# Two alloys, one shortfall

Hot copper containing a little aluminium takes up oxygen at its surface, and alumina particles form behind an advancing front. The simplest law for the front depth $\xi$ is $\xi^2=2SDt$, where $D$ is the oxygen diffusivity and $t$ the time. $S$ is the dissolved oxygen fraction at the surface, $N_s$, divided by the oxygen that the aluminium can bind, $\nu N_B$ (aluminium fraction $N_B$, $\nu=3/2$).

This law neglects two things: oxygen that stays dissolved in the metal, and aluminium that diffuses towards the front with diffusivity $D_B$. Panel (b) shows the cost of each in a flat-front diffusion model with rough typical input values.

**Cover the legend of panel (b).**

1. Which broken line belongs to which process?
2. A second alloy has the same shortfall as the diamond, at the same temperature and surface oxygen. Does it hold more or less aluminium, by what factor, and which process dominates there?

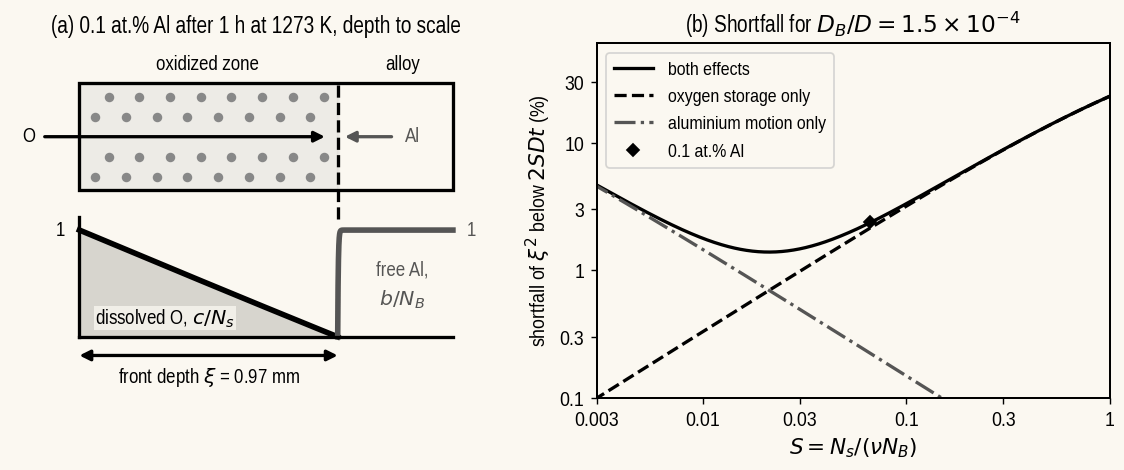

## Reasoning

**The lines.** Dissolved oxygen, the grey triangle in (a), matters in proportion to what the oxide binds, so its cost grows with $S$: about $S/3$ when $S$ is small. That is the rising dashed line.

Moving aluminium leaves a depleted strip ahead of the front, of width about $D_B/v$ for front speed $v$. The front must oxidize this extra aluminium too. Relative to the depth, the extra is $D_B/(v\xi)$, and the simple law gives $v\xi=SD$. The cost is therefore about $D_B/(DS)$, the falling dash-dotted line.

**The twin.** Go left from the diamond at constant height until you meet the solid curve again. You land on the falling branch, where aluminium motion dominates. Smaller $S$ at fixed surface oxygen means more aluminium.

The factor follows from adding the two costs:

$$\delta\approx\frac{S}{3}+\frac{D_B}{DS}.$$

Two values of $S$ with equal $\delta$ must satisfy

$$S_1S_2=\frac{3D_B}{D}=4.5\times10^{-4}.$$

The diamond lies at $S_1\approx0.067$, so $S_2\approx0.0067$: the twin has ten times the aluminium. The match covers these two effects only. Oxide particles also obstruct oxygen, and at ten times the aluminium that loss is no longer small beside them.

## A new case

Replace aluminium by a hypothetical solute that diffuses four times as fast, with $\nu$, $D$ and $N_s$ unchanged. Where does the solid curve's minimum go, and what happens to the diamond's twin?

At the minimum the twins merge, so $S_{\min}=\sqrt{3D_B/D}$. It moves right by a factor of two, to about 0.042, and the shortfall there is twice the one you read at the present minimum. The product $S_1S_2$ becomes $1.8\times10^{-3}$, so an alloy at $S=0.067$ now has its twin near 0.027, with only 2.5 times as much solute.